QUESTION: How do clocking and thickness cancel intrinsic birefringence in an all-calcium-fluoride lens group at 157 nm?

I have a lens group whose elements are all calcium fluoride, some cut with [111] along the lens axis and some with [100]. I was told to turn one [111] element by 60° against its partner, to turn one [100] element by 45° against its partner, and to give the [111] pair 3/2 of the path of the [100] pair. Where do these angles and the 3/2 come from, and what remains afterwards?

ANSWER

The rule follows from cubic symmetry and a first-order calculation. Here it is as six problems, each with its solution.

Premises and conventions. The crystal is modelled as transparent, nonmagnetic, free of stress and of cubic class m-3m. Its dielectric tensor is kept up to second order in the wave vector. Fields vary as exp(i(k·r − ωt′)), with t′ for time, because t is the angle between the ray and the lens axis inside the crystal. The azimuth of the ray is φ. The unit vector m points along the ray, p is the polarisation in the plane of ray and lens axis, and q is the polarisation perpendicular to that plane. Surfaces transmit p and q equally. Components with index i refer to the cube axes.

The strength of the effect is

D = n(E along [−1 1 0]) − n(E along [001]), for a ray along [110].

PROBLEM 1. Find the index seen by each polarisation for any ray direction.

Solution. Inversion symmetry removes the terms linear in the wave vector. In the quadratic terms, the cube mirrors let each axis label occur an even number of times, and the cube rotations make the three axes equivalent. With the length of the wave vector fixed at its unperturbed value, this leaves

δε_ij = a δ_ij + b m_i m_j + A δ_ij m_i²   (no sum over i).

The a term is the same for all directions and goes into the reference index n₀. The b term vanishes between transverse polarisations, since m·p = m·q = 0.

Maxwell's equations make the longitudinal part of E first order in δε. To first order, n² is therefore n₀² plus the transverse 2×2 block of δε. Since δ(n²) = 2n₀ δn, the index correction is the matrix

N_ab = (A/2n₀) G_ab,   G_ab = Σ_i m_i² a_i b_i,   with a, b chosen from p, q.

For m = (1,1,0)/√2, the polarisation [−1 1 0] has G = 1/2 and [001] has G = 0. Hence D = A/(4n₀), and

N = 2D G.

The rest is geometry: find G for each cut.

PROBLEM 2. Find G for a [100] element, and show what clocking by 45° does.

Solution. Measure φ from a cube axis lying in the plate. Then

m = (sin t cos φ, sin t sin φ, cos t)
p = (cos t cos φ, cos t sin φ, −sin t)
q = (−sin φ, cos φ, 0).

Use cos⁴φ + sin⁴φ = (3 + cos 4φ)/4 and 2 sin²φ cos²φ = (1 − cos 4φ)/4:

G_pp = sin²t cos²t (7 + cos 4φ)/4
G_qq = sin²t (1 − cos 4φ)/4
G_pq = −sin²t cos t sin 4φ /4.

All dependence on azimuth sits in cos 4φ and sin 4φ. Turning the crystal by 45°, which is π/4, shifts 4φ by π and reverses both. Two such elements with equal paths therefore have the mean

G_pp − G_qq = sin²t (7cos²t − 1)/4,   G_pq = 0.

Multiply by 2D:

[100] pair:   n_p − n_q = +(D/2) sin²t (7cos²t − 1).

The azimuth has dropped out, so the birefringence of the pair is rotationally symmetric. Its axes are radial and tangential.

PROBLEM 3. Do the same for a [111] element and clocking by 60°.

Solution. Measure φ from the direction [1 1 −2], which lies in the plate, towards [−1 1 0]. Seen along [111], the three cube axes sit at azimuths β_i = −π/3, π/3, π. Write c_i = cos(φ − β_i) and s_i = sin(φ − β_i). Then

m_i = cos t/√3 + √(2/3) sin t c_i
p_i = −sin t/√3 + √(2/3) cos t c_i
q_i = −√(2/3) s_i.

The sums over the three axes are

Σc_i = 0,   Σc_i² = 3/2,   Σc_i³ = −(3/4) cos 3φ,   Σc_i⁴ = 9/8,
Σs_i = Σc_i s_i = Σc_i³ s_i = 0,   Σc_i² s_i = −(3/4) sin 3φ.

For G_pp, multiply the squares

m_i² = cos²t/3 + (2√2/3) sin t cos t c_i + (2/3) sin²t c_i²
p_i² = sin²t/3 − (2√2/3) sin t cos t c_i + (2/3) cos²t c_i²

and insert the sums. The part free of φ is

(cos⁴t + sin⁴t)/3 + sin²t cos²t (1/3 − 4/3 + 1/2) = 1/3 − (7/6) sin²t cos²t.

The other two elements follow from the same sums. In full:

G_pp = 1/3 − (7/6) sin²t cos²t − (√2/3) sin t cos t (cos²t − sin²t) cos 3φ
G_qq = 1/3 − (1/6) sin²t + (√2/3) sin t cos t cos 3φ
G_pq = (√2/6) sin t (2cos²t − sin²t) sin 3φ.

Now the azimuth enters through 3φ. A turn by 60°, which is π/3, shifts 3φ by π and reverses these terms. The mean over two elements with equal paths is

G_pp − G_qq = −sin²t (7cos²t − 1)/6,   G_pq = 0,

and so

[111] pair:   n_p − n_q = −(D/3) sin²t (7cos²t − 1).

This is the same function of angle as for the [100] pair, with the opposite sign and with 1/3 in place of 1/2.

PROBLEM 4. Combine the two pairs and find the path ratio.

Solution. First, the phase of one plane-parallel plate of thickness d. The transverse wave vector k_t is fixed by the incident wave, and k_z = √(n²k₀² − k_t²) with k₀ = 2π/λ. Changing n by δn changes k_z by k₀ δn/cos t. The added phase is thus k₀ L δn with L = d/cos t, the path inside the plate. For both polarisations together, the plate acts as the matrix exp(i k₀ L N), apart from a common phase.

For several plates these matrices multiply. To first order in the exponents,

exp(iX) exp(iY) = 1 + i(X + Y) + second-order terms,

so the matrices L N add. Let L₁₁₁ and L₁₀₀ be the total paths of the two pairs, each split equally between its two members, and let t be the same in all four plates. The path difference between p and q is

R = D sin²t (7cos²t − 1) (L₁₀₀/2 − L₁₁₁/3).

It vanishes at every angle if

L₁₁₁ = (3/2) L₁₀₀.

In parallel plates with a common t, paths are proportional to thicknesses, so the thicknesses obey the same ratio.

More than the difference cancels. Take the φ-free parts of G from Problems 2 and 3 and weight the [111] part by 3/2:

pp:   (3/2)(1/3 − (7/6) sin²t cos²t) + (7/4) sin²t cos²t = 1/2
qq:   (3/2)(1/3 − (1/6) sin²t) + (1/4) sin²t = 1/2.

The summed matrix L N is D L₁₀₀ times the unit matrix. What remains to first order is equivalent to a direction-independent index shift of 2D/5 over the total path (5/2)L₁₀₀. The cubic anisotropy has left the common phase as well as the birefringence.

For curved elements, consider a ray that stays in one plane containing the lens axis. If its angle is t₁ in both [111] elements and t₀ in both [100] elements, and it tilts towards the same azimuth φ in both members of each pair, with equal paths inside each pair, the birefringence condition becomes

L₁₁₁ sin²t₁ (7cos²t₁ − 1) = (3/2) L₁₀₀ sin²t₀ (7cos²t₀ − 1).

The plain ratio 3/2 returns when t₁ = t₀.

PROBLEM 5. Apply the rule to a model of your lens group at 157 nm. Two [100] plates are each 10 mm thick. The ray runs at t = 30° inside all plates. Take an assumed birefringence D = -1 × 10⁻⁶. How thick must the [111] plates be, and what does each pair contribute?

Solution. Each [111] plate needs 3/2 of the thickness of a [100] plate, which is 15 mm. The paths through the pairs are

L₁₀₀ = 23.1 mm,   L₁₁₁ = 34.6 mm.

The path differences between p and q are

[100] pair:   −12.3 nm
[111] pair:   12.3 nm

and their sum is zero to first order. Had the [111] plates been as thick as the [100] plates, the bracket in R would have been L₁₀₀/6, leaving −4.09 nm, one third of what the [100] pair gives alone.

The first-order path difference of the [100] pair is compared with that of the [111] pair, and their sum at the ratio 3/2 with the sum for equal thicknesses, as the internal angle t varies. The [100] plates stay 10 mm thick and D = -1 × 10⁻⁶. At the ratio 3/2 the two contributions mirror each other and their sum stays at zero, whereas equal thicknesses leave a path difference whose magnitude grows with angle over the range shown.

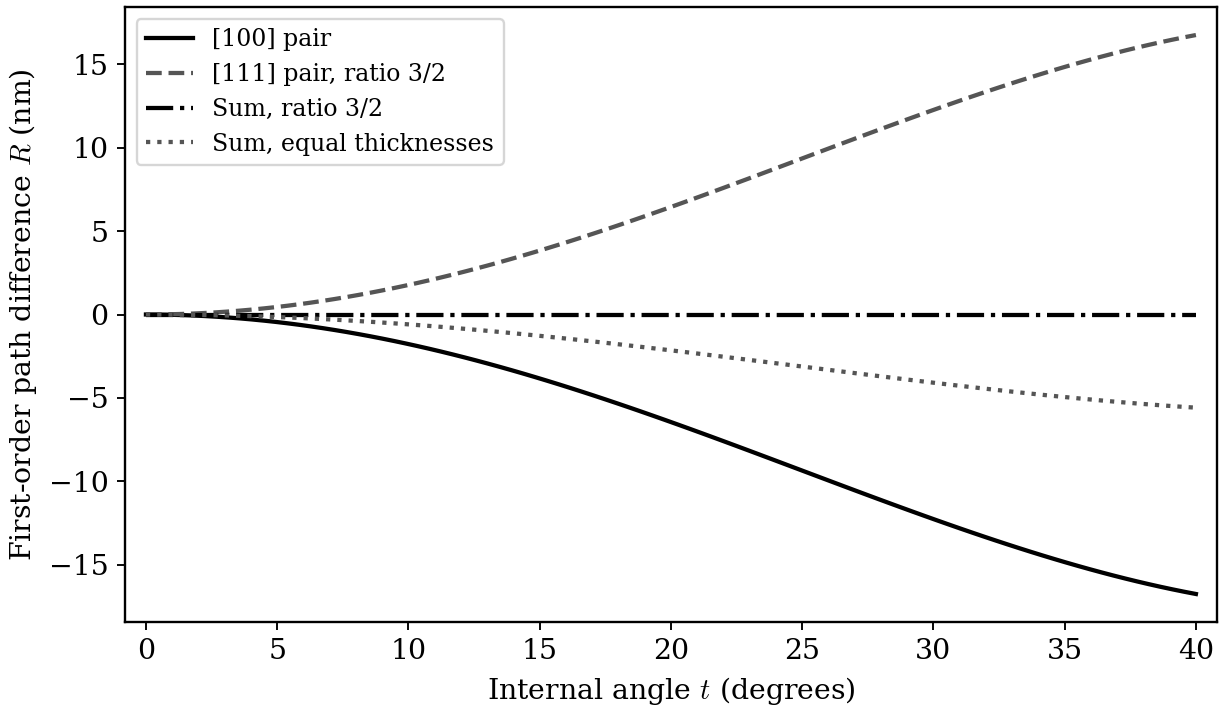

The nanometre values belong to the model, because D is assumed. The ratio 3/2 and the two clocking angles do not depend on D.

PROBLEM 6. How much do the second-order terms leave in this model group?

Solution. Keep the full matrix of each plate, azimuth-dependent terms included. Let the light cross the unturned [100] plate, the turned [100] plate, the unturned [111] plate and the turned [111] plate, in that order:

U = J₄ J₃ J₂ J₁,   J = exp(i k₀ L N) for each plate.

Let the φ = 0 directions of the two unturned plates coincide, and take a ray at φ = 10°. The matrix U is unitary, so its eigenvalues are two phase factors. If their phases differ by Γ, then |trace U| = 2 cos(Γ/2). The remaining path difference is therefore

Γλ/2π = (λ/π) arccos(|trace U|/2) = 1.63 nm.

This is less than a quarter of the magnitude contributed by the [100] pair alone. It arises because the matrices of differently oriented plates do not commute.

Dividing every thickness by 10 brings the remainder down to 0.0165 nm. The quotient of the two remainders is 98.9; a purely quadratic remainder would give 10². For this ray, the ratio 3/2 has removed the part linear in thickness, and the part that survives starts with products of two plate phases.

So the recipe for your group is: clock the [111] pair by 60°, clock the [100] pair by 45°, keep the paths equal within each pair, and give the [111] pair 3/2 of the [100] path at equal internal angle and azimuth.